\section*{How long should a lossy phase modulator be?}

A longer phase modulator turns a given voltage into more phase, and it also absorbs more light. The six problems below find the length at which the two effects balance, then apply it to a plasmonic barium titanate modulator driven at 2 V. Cover each solution until you have written down your prediction.

\subsection*{Problem 1. From phase to optical power}

A balanced Mach--Zehnder modulator splits the input power $P_{\rm in}$ equally between two arms of length $L$ and recombines them in an equal combiner. Splitter, combiner and bias section are lossless. Each arm has the power attenuation coefficient $a>0$, independent of voltage. The phase difference is biased at $-\pi/2$ (quadrature), and the drive switches it to $-\pi/2\pm qL$, with $q>0$ fixed by the drive. Find the two output powers and their difference $M$, the optical modulation amplitude.

\textbf{Predict:} does the loss enter $M$ as $e^{-aL}$ or as $e^{-aL/2}$?

\textbf{Solution.} Normalise the fields so that their squared magnitude is power. Splitter and combiner each contribute a factor $1/\sqrt2$ per arm, and attenuation multiplies each field by $e^{-aL/2}$. With a phase difference $\Delta\phi$,
\begin{equation}
P=\frac{P_{\rm in}}{4}e^{-aL}\left|e^{i\Delta\phi}+1\right|^2
=\frac{P_{\rm in}}{2}e^{-aL}\left(1+\cos\Delta\phi\right).
\end{equation}
Since $\cos(-\pi/2\pm qL)=\pm\sin(qL)$, the two levels are
\begin{equation}
P_\pm=\frac{P_{\rm in}}{2}e^{-aL}\left[1\pm\sin(qL)\right],
\end{equation}
and their difference is
\begin{equation}
M(L)=P_+-P_-=P_{\rm in}\,e^{-aL}\sin(qL).
\label{eq:M}
\end{equation}
The loss enters as $e^{-aL}$, because $M$ is a difference of powers. Note the convention: $M$ is the full separation of the two levels, twice the excursion about their mean.

\subsection*{Problem 2. The stationary length}

Find the length that maximises the separation $|M|$ at fixed $a$ and $q$.

\textbf{Predict:} will the best phase excursion $qL$ be equal to $\pi/2$, below it or above it?

\textbf{Solution.} First narrow the search. Adding $\pi/q$ to the length reverses the sign of the sine and adds attenuation:
\begin{equation}
\left|M(L+\pi/q)\right|=e^{-\pi a/q}\left|M(L)\right|.
\end{equation}
Every later lobe is therefore a reduced copy of the first, and the maximum lies in $0<qL<\pi$. There the derivative is
\begin{equation}
\frac{dM}{dL}=P_{\rm in}e^{-aL}\left[q\cos(qL)-a\sin(qL)\right].
\end{equation}
Divide the bracket by $\sin(qL)>0$. The result, $q\cot(qL)-a$, falls steadily from $+\infty$ to $-\infty$, so it has one zero, and $M$ rises before it and falls after it. The zero is at $\tan(qL)=q/a$, which gives
\begin{equation}
L^*=\frac1q\arctan\frac qa .
\label{eq:L}
\end{equation}
The arctangent of a positive number is below $\pi/2$. The optimum thus stops short of the phase excursion that would make the sine equal to one.

\subsection*{Problem 3. The height of the maximum}

Evaluate $M$ at $L^*$, and decide whether a stronger drive raises this maximum when the length is optimised again.

\textbf{Predict:} which right triangle gives $\sin(qL^*)$ without a calculator?

\textbf{Solution.} Take legs $q$ and $a$, with $q$ opposite the angle $qL^*$. The hypotenuse is $\sqrt{q^2+a^2}$, so
\begin{equation}
\sin(qL^*)=\frac{q}{\sqrt{q^2+a^2}},\qquad
\cos(qL^*)=\frac{a}{\sqrt{q^2+a^2}}.
\end{equation}
Inserting the sine and $L^*$ into \eqref{eq:M} gives
\begin{equation}
M^*=P_{\rm in}\frac{q}{\sqrt{q^2+a^2}}
\exp\left[-\frac aq\arctan\frac qa\right].
\label{eq:Mstar}
\end{equation}
For the effect of the drive, differentiate $M^*$ with respect to $q$. The change of $L^*$ contributes nothing, because $\partial M/\partial L=0$ there. What remains is
\begin{equation}
\frac{dM^*}{dq}=P_{\rm in}L^*e^{-aL^*}\cos(qL^*)>0 .
\end{equation}
A stronger drive raises the maximum.

\subsection*{Problem 4. How much loss does the optimum accept?}

Set $x=q/a$. Find the range of the attenuation exponent $aL^*$ and the limits of $M^*$ for small and large $x$.

\textbf{Predict:} if the drive becomes very weak, does the best length grow without bound?

\textbf{Solution.} Equation \eqref{eq:L} can be written as an integral:
\begin{equation}
aL^*=\frac{\arctan x}{x}=\int_0^1\frac{dt}{1+x^2t^2}.
\end{equation}
The integrand lies between zero and one for $t>0$ and decreases as $x$ grows. Hence $0<aL^*<1$, and at fixed $a$ a stronger drive calls for a shorter device. A weak drive does not make the length diverge:
\begin{equation}
x\to0:\quad L^*\to\frac1a,\qquad \frac{M^*}{P_{\rm in}x}\to\frac1e .
\end{equation}
The propagation loss at the optimum, $10\,aL^*\log_{10}e$ in decibels, is therefore below 4.34 dB for every drive. In the opposite limit,
\begin{equation}
x\to\infty:\quad qL^*\to\frac{\pi}{2},\qquad M^*\to P_{\rm in}.
\end{equation}

\subsection*{Problem 5. From voltage to $q$}

Each arm is a slot of width $w$ between metal walls, filled with a Pockels material of index $n$ and effective Pockels coefficient $r>0$. The field in the slot is uniform. A field $E$ changes $1/n^2$ to $1/n^2+rE$, and a small index change $\Delta n$ changes the mode index by $\Gamma\Delta n$. The arms receive opposite voltages, each switching between $+V/2$ and $-V/2$, so $V$ is the peak-to-peak drive per arm. Find $q$ to first order in $r$ at vacuum wavelength $\lambda$.

\textbf{Predict:} does opposite driving leave a factor $V/2$ or $V$ in the phase difference?

\textbf{Solution.} Expanding the index to first order gives
\begin{equation}
n(E)=\left(\frac1{n^2}+rE\right)^{-1/2}\approx n-\frac12n^3rE .
\end{equation}
With $|E|=V/(2w)$, the phase of one arm shifts by the magnitude
\begin{equation}
|\Delta\phi_1|=\frac{2\pi}{\lambda}\,\Gamma\,\frac{n^3r}{2}\,\frac{V}{2w}\,L .
\end{equation}
The other arm shifts equally in the opposite direction, so the phase difference shifts by twice this amount. Setting that equal to $qL$ yields
\begin{equation}
q=\frac{\pi\,\Gamma\,n^3r\,V}{\lambda w}.
\label{eq:q}
\end{equation}
The two halves combine into the full $V$.

\subsection*{Problem 6. The plasmonic barium titanate modulator}

Apply the chain to a model slot modulator with a barium titanate filling at $V=$ 2 V and $\lambda=$ 1550 nm. The assumed model parameters are $w=$ 100 nm, $n=$ 2.3, $r=$ 0.15 nm/V, $\Gamma=$ 0.9 and a propagation loss of 0.5 dB per $\mu$m. Find the optimum length and the modulation amplitude.

\textbf{Predict:} would you build the device long enough to reach $qL=\pi/2$?

\textbf{Solution.} A loss of $A$ decibels per unit length means $e^{-a}=10^{-A/10}$ over that unit, so
\begin{equation}
a=\frac{\ln 10}{10}A .
\end{equation}
This gives $a=$ 0.115 $\mu$m$^{-1}$. Equation \eqref{eq:q} gives $q=$ 0.0666 $\mu$m$^{-1}$, hence $q/a=$ 0.578. From \eqref{eq:L} the optimum length is
\begin{equation}
L^*=\text{7.87}\ \mu\text{m}.
\end{equation}
The phase excursion there is $qL^*=$ 0.524 rad, and the propagation loss is 3.94 dB, below the bound of Problem 4. Equation \eqref{eq:Mstar} gives
\begin{equation}
\frac{M^*}{P_{\rm in}}=\text{0.202}.
\end{equation}
Now test your prediction with \eqref{eq:M} at other lengths:

\begin{center}
\begin{tabular}{lccc}
Choice & $L$ ($\mu$m) & $qL$ (rad) & $M/P_{\rm in}$\\
\hline
$L^*/2$ & 3.94 & 0.262 & 0.165\\
$L^*$ & 7.87 & 0.524 & 0.202\\
$2L^*$ & 15.7 & 1.05 & 0.141\\
$\pi/(2q)$ & 23.6 & 1.57 & 0.0661\\
\end{tabular}
\end{center}

The device that reaches $qL=\pi/2$ delivers a smaller modulation amplitude than the one of length $L^*$: its extra phase costs more light than it gains in contrast.

\textbf{Last prediction:} if the drive doubles, does the optimum length halve?

By \eqref{eq:q}, $q$ doubles, and \eqref{eq:L} gives 6.44 $\mu$m, which is more than half of $L^*$. The optimum length belongs to a stated drive, and for this model at 2 V it is 7.87 $\mu$m.

The modulation amplitude $M/P_{\rm in}$ is plotted against the arm length $L$ for drives of 2 V and 4 V, with the propagation loss held at 0.5 dB per $\mu$m and all other parameters as in Problem 6. The vertical lines mark $L^*$ for the weaker drive and half that length. Doubling the drive raises the maximum and moves it to a shorter length, but it stays between the two lines.

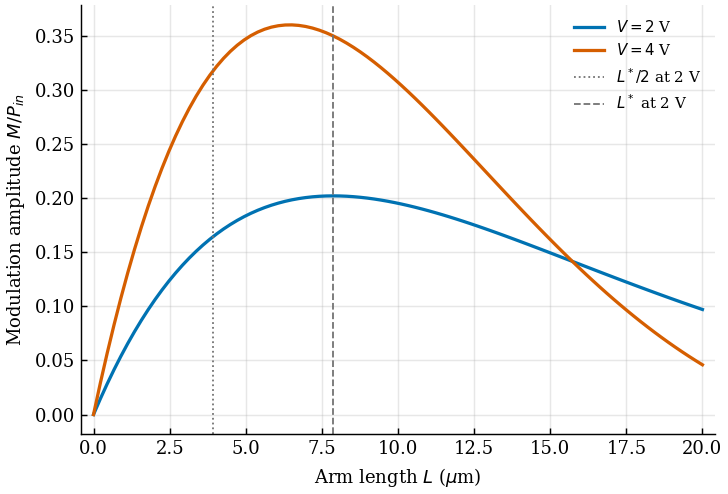

